# Rabi oscillations in a frozen bath: comments in the margin

> **The passage.** A spin ½ is driven on resonance. Its detuning is constant during a run and Gaussian over many runs, with mean zero and rms value $s\ll W$. The averaged Rabi oscillation then has the envelope $[1+(s^2t/W)^2]^{-1/4}$ and the phase shift $\tfrac12\arctan(s^2t/W)$. At late times the decay goes as $t^{-1/2}$ and the shift tends to $\pi/4$.

**Conventions.** $W$, $\delta$ and $s$ are angular frequencies. In the frame that rotates with the drive, and in the rotating-wave approximation,

$$H=\frac{\hbar}{2}\left(W\sigma_x+\delta\,\sigma_z\right),\qquad \Omega=\sqrt{W^2+\delta^2}.$$

The spin starts in $|{\uparrow}\rangle$, the signal of one run is $z(t)=\langle\sigma_z\rangle$, and a bar or $\langle\cdot\rangle$ over functions of $\delta$ denotes the average over runs. The flip probability is $(1-z)/2$. The scaled time is $\tau=s^2t/W$.

## Comment 1, at "Gaussian over many runs"

**Problem.** The electron couples to $N$ bath nuclei of spin ½ through $\hbar S_z\sum_kA_kI_{k,z}$, and this is the whole bath Hamiltonian. The bath starts fully mixed. Why may it be replaced by a random number $\delta$, what is $s$, and when is $\delta$ Gaussian?

**Solution.** Each $I_{k,z}$ commutes with the full Hamiltonian, drive included. The projections $m_k=\pm\tfrac12$ are therefore conserved. The fully mixed bath is an equal-weight mixture of the states with definite $m_k$, so the quantum average over the bath equals a classical average over runs with

$$\delta=\sum_kA_km_k,\qquad \langle\delta\rangle=0,\qquad s^2=\langle\delta^2\rangle=\frac14\sum_kA_k^2 .$$

Independent signs give the characteristic function

$$\langle e^{iu\delta}\rangle=\prod_k\cos\frac{A_ku}{2}.$$

For equal couplings $A$ one has $s=A\sqrt N/2$, and the product becomes $\cos^N(su/\sqrt N)$. Since $\ln\cos x=-x^2/2+O(x^4)$, its limit for $N\to\infty$ at fixed $s$ is $e^{-s^2u^2/2}$. By Lévy's continuity theorem $\delta$ then tends in distribution to a Gaussian of rms value $s$.

The same function with $u=t$ describes free precession without a drive: a transverse spin component decays as $e^{-s^2t^2/2}$ and reaches $1/e$ at $t=\sqrt2/s$. This average has no phase shift, because $\delta$ enters linearly and its distribution is even.

## Comment 2, at "the Rabi oscillation" of a single run

**Problem.** Find $z(t)$ for fixed $\delta$, without approximation in $\delta/W$.

**Solution.** Write $H=\tfrac{\hbar\Omega}{2}(n_x\sigma_x+n_z\sigma_z)$ with $n_x=W/\Omega$ and $n_z=\delta/\Omega$. The bracket squares to one, so

$$U=\cos\frac{\Omega t}{2}-i(n_x\sigma_x+n_z\sigma_z)\sin\frac{\Omega t}{2}.$$

The amplitude to stay up is $\cos(\Omega t/2)-in_z\sin(\Omega t/2)$, and the amplitude to flip is $-in_x\sin(\Omega t/2)$. The difference of their squared moduli is

$$z=\cos^2\frac{\Omega t}{2}+(n_z^2-n_x^2)\sin^2\frac{\Omega t}{2}
=\frac{\delta^2}{\Omega^2}+\frac{W^2}{\Omega^2}\cos\Omega t .$$

Detuning acts in two ways. It tilts the rotation axis, which changes offset and amplitude, and it raises the frequency, which changes a phase that grows with $t$. Both effects are even in $\delta$.

## Comment 3, at "$s\ll W$"

**Problem.** The passage rests on replacing $z$ by $\cos(Wt+\delta^2t/2W)$. Bound the error for every real $\delta$, so that the tails of the Gaussian are covered too.

**Solution.** A Taylor series of $\Omega$ in $\delta/W$ converges for $|\delta|<W$, whereas the Gaussian extends over all $\delta$. An identity avoids the series:

$$\left(W+\frac{\delta^2}{2W}\right)^2-\Omega^2=\frac{\delta^4}{4W^2}.$$

Factor the left side as a difference of squares and divide by the sum $W+\delta^2/2W+\Omega$, which is at least $2W$. This gives

$$0\le W+\frac{\delta^2}{2W}-\Omega\le\frac{\delta^4}{8W^3}.$$

Because $|\cos a-\cos b|\le|a-b|$, the phase error costs at most $\delta^4t/8W^3$. The tilt costs

$$|z-\cos\Omega t|=\frac{\delta^2}{\Omega^2}(1-\cos\Omega t)\le\frac{2\delta^2}{W^2}.$$

The triangle inequality joins the two:

$$\left|z-\cos\left(Wt+\frac{\delta^2t}{2W}\right)\right|\le\frac{2\delta^2}{W^2}+\frac{\delta^4t}{8W^3}.$$

## Comment 4, at "envelope" and "phase shift"

**Problem.** Average the simplified signal over the Gaussian, and settle which branch of the complex square root applies.

**Solution.** The average is the real part of $e^{iWt}G$, where

$$G=\left\langle e^{i\delta^2t/2W}\right\rangle=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left[-(1-i\tau)\frac{\delta^2}{2s^2}\right]d\delta .$$

For real $a>0$, $\int e^{-a\delta^2}d\delta=\sqrt{\pi/a}$. Both sides are analytic for $\operatorname{Re}a>0$, so the formula continues to that half-plane with the root that is positive on the real axis. Here $a=(1-i\tau)/2s^2$ has a positive real part at every $t$, and

$$G=(1-i\tau)^{-1/2}.$$

In polar form $1-i\tau=\sqrt{1+\tau^2}\,e^{-i\arctan\tau}$, with the arctangent between $0$ and $\pi/2$. The power $-\tfrac12$ turns the modulus into $(1+\tau^2)^{-1/4}$ and the angle into $+\tfrac12\arctan\tau$. Hence

$$\boxed{\;\bar z_0(t)=E\cos(Wt+\varphi),\quad E=(1+\tau^2)^{-1/4},\quad \varphi=\tfrac12\arctan\tau,\quad \tau=\frac{s^2t}{W}\;}$$

The shift is a lead: it has the sign of $Wt$, because detuning of either sign speeds up the rotation. The exponent $-\tfrac14$ arises as half of the exponent $-\tfrac12$, since the modulus of $1-i\tau$ already contains a square root.

## Comment 5, again at "$s\ll W$"

**Problem.** (a) Bound the error of the boxed result after averaging. (b) May the envelope at $t=\pi/W$ be used to find the error of a single $\pi$ pulse?

**Solution.** (a) A Gaussian has $\langle\delta^2\rangle=s^2$ and $\langle\delta^4\rangle=3s^4$. Averaging the bound of Comment 3 gives

$$|\bar z-\bar z_0|\le\frac{2s^2}{W^2}+\frac{3s^4t}{8W^3}=\frac{s^2}{W^2}\left(2+\frac{3\tau}{8}\right).$$

At fixed $\tau$ the right side vanishes as $s/W\to0$. This is the precise meaning of $s\ll W$ in the passage: the ratio goes to zero while $s^2t/W$ is held fixed. For $\tau\gg1$ the envelope is close to $\tau^{-1/2}$, so the bound stays small against it as long as $\tau^{3/2}\ll W^2/s^2$.

(b) No. At $t=\pi/W$ one has $\tau=\pi s^2/W^2$, and $1-E$ starts at order $\tau^2$, which is order $s^4/W^4$. The tilt enters earlier. In the result of Comment 2, $\cos(\pi\Omega/W)=-1+O(\delta^4/W^4)$, and therefore

$$1+z=1+\frac{\delta^2-W^2}{\Omega^2}+O\left(\frac{\delta^4}{W^4}\right)=\frac{2\delta^2}{W^2}+O\left(\frac{\delta^4}{W^4}\right).$$

The probability of a failed flip is $(1+\bar z)/2=s^2/W^2+O(s^4/W^4)$. It comes from the tilt of the axis, which the boxed result drops. The boxed result describes the dephasing that builds up over many periods.

## Comment 6, at "$t^{-1/2}$" and "$\pi/4$"

**Problem.** Explain the power law and the finite phase shift through the distribution of the frequency shift $\nu=\delta^2/2W$. At which frequency does the averaged signal oscillate?

**Solution.** Two values $\pm\delta$ lead to each $\nu>0$. Changing variables in the Gaussian gives

$$p(\nu)=\sqrt{\frac{W}{\pi s^2\nu}}\;e^{-W\nu/s^2},\qquad \langle\nu\rangle=\frac{s^2}{2W}.$$

This density is one-sided and diverges at $\nu=0$ as $\nu^{-1/2}$. Runs whose extra phase $\nu t$ is below one radian have $|\delta|<\sqrt{2W/t}$. Their fraction is $\operatorname{erf}(\tau^{-1/2})$, which tends to $2/\sqrt{\pi\tau}$ at late times. The group that remains in step thus shrinks as $t^{-1/2}$, the same power as the envelope $E\to\tau^{-1/2}$.

Scaled time $\tau$ runs along the horizontal axis of the plot, which compares the envelope $E=(1+\tau^2)^{-1/4}$ with its late-time law $\tau^{-1/2}$ on logarithmic axes; no other parameter enters. The envelope stays close to one at early times, bends around $\tau=1$ and then approaches the straight line of the power law from below.

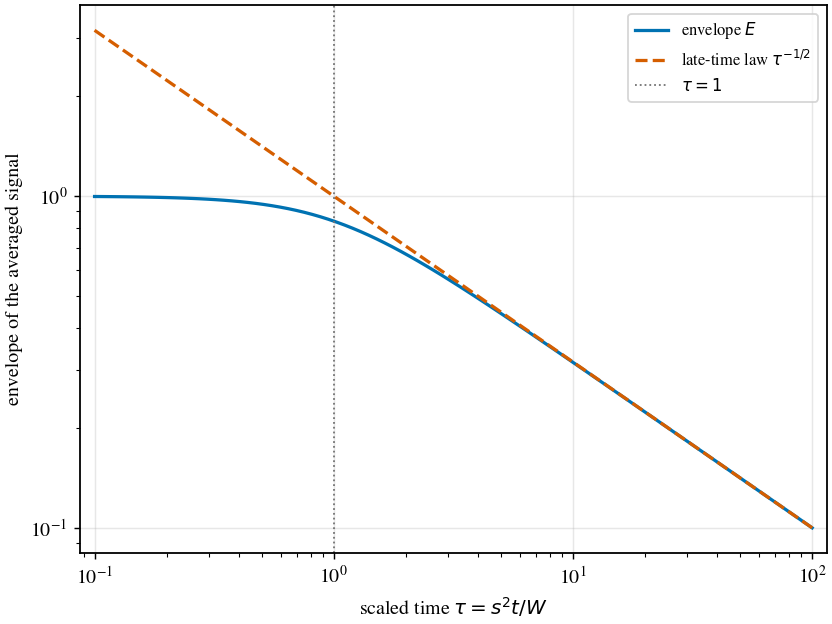

The frequency of the averaged signal is the derivative of its phase:

$$\frac{d}{dt}(Wt+\varphi)=W+\frac{s^2}{2W}\,\frac{1}{1+\tau^2}.$$

It starts at $W+\langle\nu\rangle$, the mean over all runs. It ends at $W$, the frequency of the runs with vanishing detuning. The excess falls as $t^{-2}$, so its time integral is finite, and that integral is the total lead $\pi/4$. The approach to the limit follows from $\arctan\tau+\arctan(1/\tau)=\pi/2$:

$$\frac{\pi}{4}-\varphi=\frac12\arctan\frac1\tau .$$

The missing phase falls as $1/(2\tau)$.

## Comment 7, at "late times"

**Problem.** The bound in Comment 5 grows with $t$. Does the late-time law survive when $s/W$ is fixed and $t\to\infty$?

**Solution.** Return to the signal of Comment 2 and keep its tilt:

$$\bar z(t)=C+\operatorname{Re}\int_{-\infty}^{\infty}g(\delta)\,e^{i\Omega t}\,d\delta,\qquad C=\left\langle\frac{\delta^2}{\Omega^2}\right\rangle,\qquad g=\frac{e^{-\delta^2/2s^2}}{s\sqrt{2\pi}}\,\frac{W^2}{\Omega^2}.$$

The amplitude $g$ is smooth and decays like a Gaussian. The slope $d\Omega/d\delta=\delta/\Omega$ vanishes at the single point $\delta=0$, where the second derivative is $1/W>0$. These are the conditions of the stationary-phase theorem, which gives

$$\bar z(t)-C=g(0)\sqrt{\frac{2\pi W}{t}}\cos\left(Wt+\frac\pi4\right)+o(t^{-1/2})
=\sqrt{\frac{W}{s^2t}}\cos\left(Wt+\frac\pi4\right)+o(t^{-1/2}).$$

The prefactor is $\tau^{-1/2}$, in agreement with the boxed result. The power law and the shift of $\pi/4$ thus hold for every fixed ratio $s/W$. The condition $s\ll W$ serves the full crossover formula, and it makes the offset small, since $0<C<s^2/W^2$.

## Comment 8, at the passage as a whole: a donor electron in silicon

**Problem.** Take a model of a $^{31}$P donor electron in natural silicon. The donor nucleus is assumed to keep one spin projection, and the drive is tuned to the resonance that belongs to it. The bath is assumed to consist of 400 frozen spin-½ nuclei with equal couplings $A/2\pi=$ 0.3 MHz. The assumed Rabi frequency is $W/2\pi=$ 30 MHz. Find the crossover time, the envelope and the phase shift at the times 500, 2000 and 5000 ns. Check the middle value by a direct sum over the bath.

**Solution.** Comment 1 gives $s=A\sqrt N/2$, hence $s/2\pi=$ 3 MHz and $s/W=$ 0.100. Free precession in this bath decays to $1/e$ within $\sqrt2/s=$ 75.0 ns.

Under the drive the crossover $\tau=1$ lies at

$$t_c=\frac{W}{s^2},$$

which is 531 ns, or 15.9 Rabi periods. The ratio of the two times is $W/(\sqrt2\,s)$, so a stronger drive delays the dephasing in proportion to $W$.

The boxed result and the bound of Comment 5 give:

| $t$ (ns) | $\tau$ | envelope $E$ | shift $\varphi$ (degrees) | error bound |
|---|---|---|---|---|
| 500 | 0.942 | 0.853 | 21.7 | 0.0235 |
| 2000 | 3.77 | 0.506 | 37.6 | 0.0341 |
| 5000 | 9.42 | 0.325 | 42.0 | 0.0553 |

The limit of the shift is 45 degrees.

For the check, let $j$ nuclei point up. The detuning is then $\delta_j=A(j-N/2)$, with binomial weight, and the signal of Comment 2 gives

$$\bar z=\sum_{j=0}^{N}\frac{1}{2^N}\binom Nj\,\frac{\delta_j^2+W^2\cos\left(t\sqrt{W^2+\delta_j^2}\right)}{W^2+\delta_j^2}.$$

This sum contains neither the Gaussian limit nor the expansion in $\delta/W$. At 2000 ns it yields 0.411, and the boxed result yields 0.401. The difference is smaller than the bound in the table.

This time is a whole number of resonant Rabi periods, so $\cos Wt=1$. A signal with the same envelope and no phase shift would stand at 0.506. The factor $\cos\varphi$ lowers it to 0.401, since the averaged oscillation has already passed its maximum. Expressed as a time, the lead $\varphi/W$ is 3.48 ns, out of a Rabi period of 33.3 ns.

For a single $\pi$ pulse in the same model, Comment 5(b) gives the leading-order failure probability $s^2/W^2=$ 0.0100. All these values belong to the model with its assumed couplings and drive.